# Minimum-heat supply voltage of a subthreshold adder: the exponential on-current

## Problem

A 32-bit ripple-carry adder runs at a temperature $T$ of 300 K with activity $a=$ 0.1. Its critical path has an assumed 2 gate delays per bit. The transistors have an assumed slope factor $n=$ 1.5 and an assumed threshold voltage $V_t=$ 0.4 V.

The following premises hold throughout.

- The adder has $N$ equal gates, each with load capacitance $C_g$, and $C=NC_g$. The activity $a$ is the mean number of times per operation that a gate output is charged from the supply.
- Operations follow each other without a pause, so the cycle time equals the delay of the critical path, which contains $L$ gates.
- A gate delay is the time in which the constant on-current $I_{\rm on}$ moves the output by half the supply voltage $V$.
- Each gate leaks the off-current $I_{\rm off}$ across $V$ during the whole cycle.
- The currents are saturated: they depend on the gate voltage $V_G$ and not on the drain voltage. The threshold is fixed, and pull-up and pull-down networks are equally strong.

Let $u=nk_BT/q$, with $q$ the elementary charge, and $x=V/u$.

**(a)** Derive the supply voltage of minimum heat per operation for a purely exponential current law, and mark where that law enters. (6 marks)

**(b)** Replace the exponential by the interpolation law
$$I(V_G)=I_s\ln^2\!\left[1+e^{(V_G-V_t)/(2u)}\right]$$
and derive the first correction to the minimum heat and to its voltage. (7 marks)

**(c)** Evaluate the corrections for the adder and compare them with a numerical minimisation under the full interpolation law. (4 marks)

**(d)** Find the condition under which the correction raises the optimum voltage. (3 marks)

## Solution

### (a) The optimum under the exponential law

**Heat per operation.** Each charging event draws the charge $C_gV$ from the supply at voltage $V$, hence the energy $C_gV^2$. Over many operations the mean stored energy does not change, so the energy drawn becomes heat. The switching part is $aCV^2$.

The gate delay is $C_gV/(2I_{\rm on})$ and the cycle time is
$$t_c=\frac{L\,C_gV}{2I_{\rm on}} .$$
The leakage part is $N I_{\rm off}V t_c$. With $b=L/2$, the sum is
$$E=CV^2\left[a+b\,\frac{I_{\rm off}}{I_{\rm on}}\right].\tag{1}$$

**Where the assumption enters.** Equation (1) holds for any current law that meets the premises. The exponential law $I=I_s e^{(V_G-V_t)/u}$ enters at the next step, through the current ratio. The on-current has $V_G=V$ and the off-current has $V_G=0$, so
$$\frac{I_{\rm off}}{I_{\rm on}}=e^{-V/u}=e^{-x}.$$
The threshold voltage cancels. The heat becomes
$$E_0=Cu^2g_0(x),\qquad g_0(x)=x^2\left(a+b\,e^{-x}\right).\tag{2}$$

**Stationary points.** Differentiation gives
$$g_0'(x)=x\left[2a-b(x-2)e^{-x}\right].$$
For $x>0$ a stationary point therefore satisfies
$$(x-2)e^{-x}=\frac{2a}{b}.\tag{3}$$
The left side rises up to $x=3$, where it equals $e^{-3}$, and falls beyond. Two solutions exist if $b>2e^3a$. Between them $g_0'<0$, and outside them $g_0'>0$. The larger solution, with $x>3$, is thus the local minimum.

Put $w=2-x$. Equation (3) becomes $we^w=-2ae^2/b$, and $x>3$ means $w<-1$. This selects the lower real branch $W_{-1}$ of the Lambert function:
$$V_0=u\,x_0,\qquad x_0=2-W_{-1}\!\left(-\frac{2ae^2}{b}\right).\tag{4}$$

The minimum is local because $g_0\to0$ as $x\to0$.

*Marks: 2 for equation (1), 1 for the place of the assumption, 3 for equation (4) with branch and existence condition.*

### (b) The first correction

**Current ratio.** Define
$$\varepsilon=e^{-V_t/(2u)},\qquad s=\varepsilon e^{x/2}=e^{(V-V_t)/(2u)} .$$
The interpolation law gives $I_{\rm on}=I_s\ln^2(1+s)$ and $I_{\rm off}=I_s\ln^2(1+\varepsilon)$. For a small argument,
$$\ln^2(1+s)=s^2\left[1-s+O(s^2)\right].$$
The leading term is the exponential law of part (a), and the factor $1-s$ is its first correction. The on-current is reduced by the fraction $s$ and the off-current by the fraction $\varepsilon$. To first order in $\varepsilon$ at fixed $x$,
$$\frac{I_{\rm off}}{I_{\rm on}}=e^{-x}\left[1+\varepsilon\left(e^{x/2}-1\right)\right].\tag{5}$$
The threshold voltage no longer cancels.

**Corrected heat.** Insertion into (1) gives $E=Cu^2\,[g_0(x)+\varepsilon g_1(x)]$ with
$$g_1(x)=b\,x^2\left(e^{-x/2}-e^{-x}\right).$$

**Change of the minimum heat.** Since $g_0'(x_0)=0$, the displacement of the minimum changes its height in second order. The first-order change is
$$\frac{\delta E}{E_0}=\varepsilon\,\frac{g_1(x_0)}{g_0(x_0)} .$$
Equation (3) gives $be^{-x_0}=2a/(x_0-2)$. The total bracket in (2) is then $a\,x_0/(x_0-2)$, and leakage contributes the share $2/x_0$ of the heat. Therefore
$$\boxed{\frac{\delta E}{E_0}=\frac{2\varepsilon}{x_0}\left(e^{x_0/2}-1\right)}\tag{6}$$

**Displacement of the minimum.** The condition $g_0'(x_0+\delta x)+\varepsilon g_1'(x_0+\delta x)=0$ gives, to first order,
$$\delta x=-\varepsilon\,\frac{g_1'(x_0)}{g_0''(x_0)} .$$
The two derivatives are
$$g_1'(x_0)=b\,x_0e^{-x_0}\left[(x_0-2)-\tfrac12(x_0-4)e^{x_0/2}\right],$$
$$g_0''(x_0)=b\,x_0(x_0-3)e^{-x_0},$$
where (3) was used in the second. The common factor cancels:
$$\boxed{\delta V=u\,\varepsilon\,\frac{\tfrac12(x_0-4)e^{x_0/2}-(x_0-2)}{x_0-3}}\tag{7}$$

Equations (6) and (7) require $x_0>3$, $s\ll1$ and $|\delta x|\ll x_0-3$. The last condition keeps the displacement small compared with the distance from the point $x_0=3$, where $g_0''$ vanishes.

*Marks: 2 for equation (5), 2 for equation (6), 3 for equation (7).*

### (c) Size for the adder

The path has $L=$ 64 gates, so $b=$ 32. The existence condition requires $b$ above $2e^3a=$ 4.02, which is met. The remaining quantities are

- $u=$ 38.8 mV,
- $x_0=$ 6.60 and $V_0=$ 256.0 mV,
- $\varepsilon=$ 0.00576 and $s(x_0)=$ 0.156.

The third column of the table applies (6) and (7). The fourth comes from minimising (1) numerically with both logarithms kept.

| Quantity | Exponential law | With first correction | Full interpolation law |
|---|---|---|---|
| Optimum voltage (mV) | 256.00 | 257.90 | 257.87 |
| Shift of the optimum (mV) | 0 | 1.90 | 1.88 |
| Rise of the minimum heat (%) | 0 | 4.56 | 4.57 |

**Cycle time.** At fixed voltage $V_0$ the cycle time is inversely proportional to $I_{\rm on}$. To first order it grows by the fraction $s(x_0)$, which is 15.6 %. Leakage heat grows by nearly the same fraction, but it is weighted by its share $2/x_0=$ 0.303 in the total. This is why the heat rises by less than the cycle time.

**Cost of keeping the old voltage.** Suppose the adder stays at $V_0$ instead of moving to the corrected optimum. The excess heat is $\tfrac12g_0''(x_0)\,\delta x^2/g_0(x_0)$ to leading order. With $g_0''(x_0)/g_0(x_0)=2(x_0-3)/x_0^2$ this becomes
$$\frac{\Delta E}{E_0}=(x_0-3)\left(\frac{\delta V}{V_0}\right)^2,\tag{8}$$
which is 0.020 %. For this model adder, the exponential law thus places the voltage well enough to keep the excess heat below one tenth of a percent, while it underestimates the minimum heat itself by the larger amount in the table.

The supply voltage $V$ is varied in the plot of the heat per operation under both current laws, relative to the exponential-law minimum $E_0(V_0)$, with $T=$ 300 K, $a=$ 0.1, $L=$ 64, $n=$ 1.5 and $V_t=$ 0.4 V held fixed. The full interpolation law lifts the curve, and its minimum is 4.57 % higher but lies only 1.88 mV to the right of $V_0$. Both curves are flat there, so keeping the old voltage costs little.

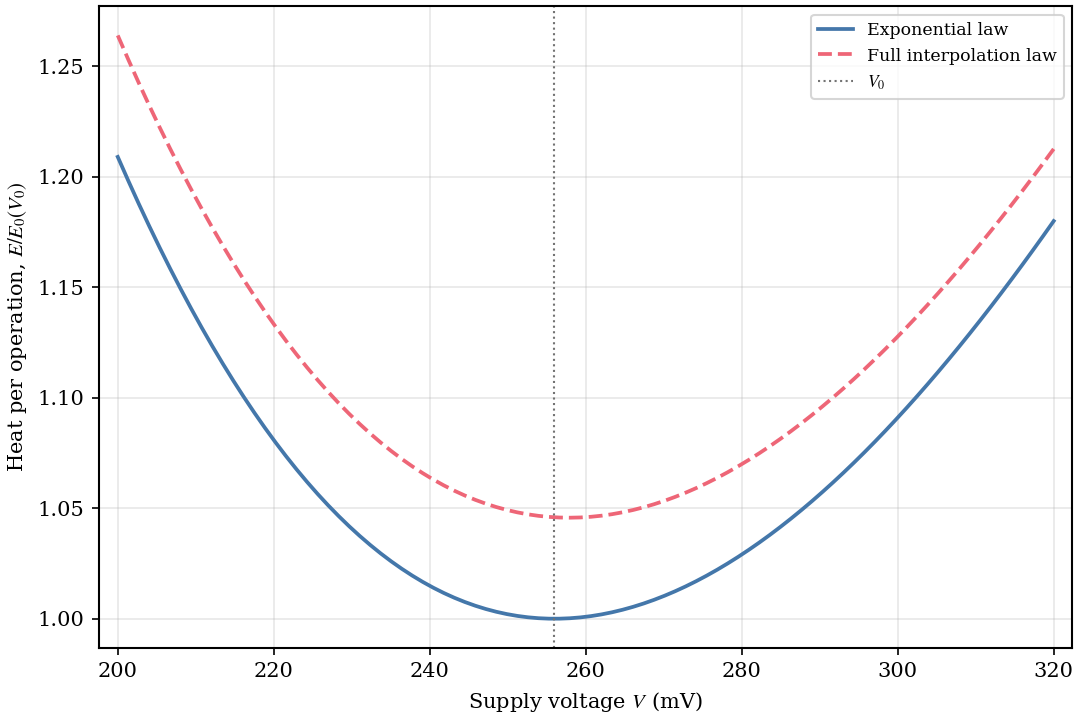

*Marks: 2 for the two first-order values, 1 for the numerical comparison, 1 for the cycle time or the excess heat.*

### (d) Direction of the shift

For $x_0>3$ the denominator in (7) is positive. The sign of $\delta V$ is that of
$$B(x_0)=\tfrac12(x_0-4)e^{x_0/2}-(x_0-2).$$
Its derivative is $\tfrac14(x_0-2)e^{x_0/2}-1$. This is positive at $x_0=3$ and increases with $x_0$, so $B$ rises throughout $x_0>3$. Since $B(3)<0$ and $B$ grows without bound, it has one zero there, at $x_c=$ 4.53.

By (3), $b/a=2e^{x_0}/(x_0-2)$, which increases with $x_0$ for $x_0>3$. The optimum voltage therefore rises if
$$\frac ba>\frac{2e^{x_c}}{x_c-2},$$
whose right side is 73.1. The adder has $b/a=$ 320, so its optimum moves up.

**Dependence on the threshold.** The value of $x_0$ does not contain $V_t$. Both corrections (6) and (7) are therefore proportional to $e^{-V_t/(2u)}$. At fixed $u$, $a$ and $b$, they fall by a factor of ten when $V_t$ is raised by $2u\ln10=$ 179 mV.

*Marks: 2 for the sign condition, 1 for its application to the adder.*